## Two-mode model of the stagnation branch with an angular offset

### Premises and conventions

A perpendicularly magnetised free layer is treated as a single macrospin. Its transverse components near the easy axis form the vector $\mathbf r=(x,y)$, measured in radians. Four premises define the model.

1. At rest, a static transverse field cants the layer. The energy is $E/k_BT=\Delta|\mathbf r|^2-2\Delta\,\mathbf b\cdot\mathbf r$, which equals $\Delta|\mathbf r-\mathbf b|^2$ up to a constant. The layer is in thermal equilibrium, so each component has variance $1/(2\Delta)$ about the mean $\mathbf b$, with $|\mathbf b|=b$.
2. At $\tau=0$ the transverse field is removed and a constant spin-transfer current is applied. The fixed point during the pulse is then $\mathbf r=0$.
3. Time $\tau$ is measured in units of the inverse small-angle damping rate at zero current. The overdrive $i$ is the current divided by the current at which this damping vanishes. With $g=i-1>0$, each component obeys
$$dx=g\,x\,d\tau+dB,\qquad \langle dB^2\rangle=\frac{d\tau}{\Delta}.$$
The noise strength is the one that gives the variance $1/(2\Delta)$ at $i=0$; it is taken to be independent of the current.
4. An event counts as a write error if $|\mathbf r|<R$ at the end of the pulse. These events form the stagnation branch.

Precession adds a rotation of $\mathbf r$ at constant rate. It leaves $|\mathbf r|$ and the isotropic noise unchanged, so it drops out in the co-rotating frame.

### Solution

The mean grows to $m=b\,e^{g\tau}$. The variance per component is the amplified initial variance plus the amplified noise:
$$s^2=\frac{e^{2g\tau}}{2\Delta}+\frac1\Delta\int_0^\tau e^{2g(\tau-q)}dq=\frac{i\,e^{2g\tau}-1}{2\Delta g}.$$

Two dimensionless quantities carry all the parameters:
$$u=\frac{R^2}{2s^2}=\frac{\Delta gR^2}{i\,e^{2g\tau}-1},\qquad \lambda=\frac{m^2}{2s^2}=\frac{\Delta g b^2e^{2g\tau}}{i\,e^{2g\tau}-1}.$$

The error is the integral of the displaced Gaussian over the disc $|\mathbf r|<R$. The angular integral gives the modified Bessel function $I_0$, and the substitution $w=|\mathbf r|^2/R^2$ leaves
$$P_b=u\,e^{-\lambda}\int_0^1 e^{-uw}I_0\!\left(2\sqrt{\lambda uw}\right)dw .$$
In terms of the Marcum function $Q_1$, this is $P_b=1-Q_1(\sqrt{2\lambda},\sqrt{2u})$. Without an offset it reduces to $P_0=1-e^{-u}$.

### Long-pulse limit

On $0\le w\le1$ the integrand lies between $e^{-u}$ and $I_0(2\sqrt{\lambda u})$. Hence
$$u\,e^{-\lambda-u}\le P_b\le u\,e^{-\lambda}I_0\!\left(2\sqrt{\lambda u}\right).$$

For $\tau\to\infty$ at fixed $i>1$, $u\to0$ and $\lambda\to\Delta b^2g/i$. Both bounds, divided by $P_0$, tend to the same value:
$$\boxed{\frac{P_b}{P_0}\longrightarrow\exp\!\left[-\Delta b^2\,\frac{i-1}{i}\right]}$$

The slope follows from the identity, with $v=uw$,
$$\partial_\lambda\!\left[e^{-\lambda-v}I_0(2\sqrt{\lambda v})\right]=-\partial_v\!\left[e^{-\lambda-v}\sqrt{v/\lambda}\,I_1(2\sqrt{\lambda v})\right].$$
It turns the $\lambda$-derivative of $P_b$ into a boundary term at $v=u$. With the time derivatives of $u$ and $\lambda$, and $\xi=2\sqrt{\lambda u}$, the result is
$$\frac{d\ln P_b}{d\tau}=-\frac{2g\,e^{-\lambda-u}}{(i\,e^{2g\tau}-1)P_b}\left[i\,e^{2g\tau}u\,I_0(\xi)-\sqrt{\lambda u}\,I_1(\xi)\right].$$

As $u\to0$, $P_b/(u\,e^{-\lambda})\to1$ and $I_1(\xi)/\sqrt{\lambda u}\to1$. The second term in the bracket is therefore smaller than the first by a factor that tends to $\lambda/(i\,e^{2g\tau})$, which vanishes. Thus
$$\boxed{\frac{d\ln P_b}{d\tau}\longrightarrow-2(i-1)}$$

Neither limit depends on $R$.

### Why two modes are needed

Keep a single component $x$ with the same rate, noise and offset, and count $|x|<R$ as an error. Then
$$P_b^{(1)}=\tfrac12\left[\operatorname{erf}(\sqrt\lambda+\sqrt u)-\operatorname{erf}(\sqrt\lambda-\sqrt u)\right]\longrightarrow 2\sqrt{u/\pi}\;e^{-\lambda}.$$

The offset factor is the same, but $\sqrt u$ decays as $e^{-g\tau}$, so the slope is $-(i-1)$. One mode thus reproduces the suppression and misses the slope. Two modes reproduce both, which makes them the smallest model of this linear, isotropic type.

### Numbers

The canted layer has $b=0.2$ rad and is driven at $i=1.6$. The stability factor $\Delta=60$ and the capture radius $R=0.5$ rad are assumed, so the probabilities below belong to the model. The general statement predicts a factor of 0.40657 and a slope of −1.2000.

| $\tau$ | $P_0$ | $P_b$ | $P_b/P_0$ | $d\ln P_b/d\tau$ |
|---|---|---|---|---|
| 4 | 0.0455 | 0.0188 | 0.41319 | −1.1977 |
| 6 | 0.00419 | 0.00171 | 0.40717 | −1.1998 |
| 8 | 3.81 × 10⁻⁴ | 1.55 × 10⁻⁴ | 0.40662 | −1.2000 |
| 10 | 3.46 × 10⁻⁵ | 1.41 × 10⁻⁵ | 0.40657 | −1.2000 |

The relative difference between the ratio $P_b/P_0$ and its limit is 0.016 at $\tau=4$ and 1.2 × 10⁻⁵ at $\tau=10$. For the one-mode model, the mean slope of $\ln P_b^{(1)}$ between $\tau=8$ and $\tau=10$ is −0.6000, half the two-mode value to within the tested tolerance of 0.100 percent.

### Reading the exponent

Dividing out the growth gives the amplitude $\mathbf r(\tau)e^{-g\tau}$. Its mean stays at $\mathbf b$, and its variance per component tends to
$$\frac{1}{2\Delta}\left(1+\frac1{i-1}\right)=\frac{1}{2\Delta}\,\frac{i}{i-1}.$$
The first term is the thermal spread before the pulse; the second is the noise collected during it. A stagnating event needs this amplitude to lie near zero, at distance $b$ from its mean, and the Gaussian weight there is the offset factor.

Using the initial spread alone would give $e^{-\Delta b^2}=0.0907$ instead of 0.407. The two expressions coincide for $i\to\infty$. For $i\to1^+$, taken after the long-pulse limit, the offset factor tends to 1 and the suppression disappears.

The offset can also be expressed as a gain in pulse length. Equating the factor to $e^{-2(i-1)\delta\tau}$ gives
$$\delta\tau=\frac{\Delta b^2}{2i}.$$
On the long-pulse branch, the canted layer has the error of an uncanted layer whose pulse is longer by $\delta\tau$. Here $\delta\tau=0.750$. The offset therefore shifts the line of $\ln P$ against $\tau$ without changing its slope.

The two-mode curves with and without the offset become parallel for long pulses, with the canted layer at the lower error, while the one-mode curve falls only half as steeply. Plotted are the error probabilities $P_0$, $P_b$ and $P_b^{(1)}$ on a logarithmic scale against the pulse length $\tau$, at fixed $i=1.6$, $\Delta=60$ and $R=0.5$ rad, with $b=0.2$ rad for the two curves with an offset.

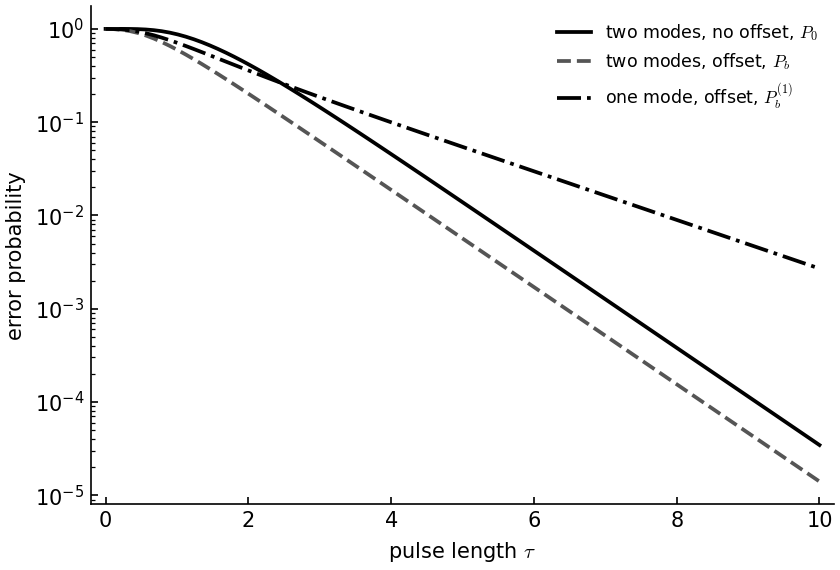

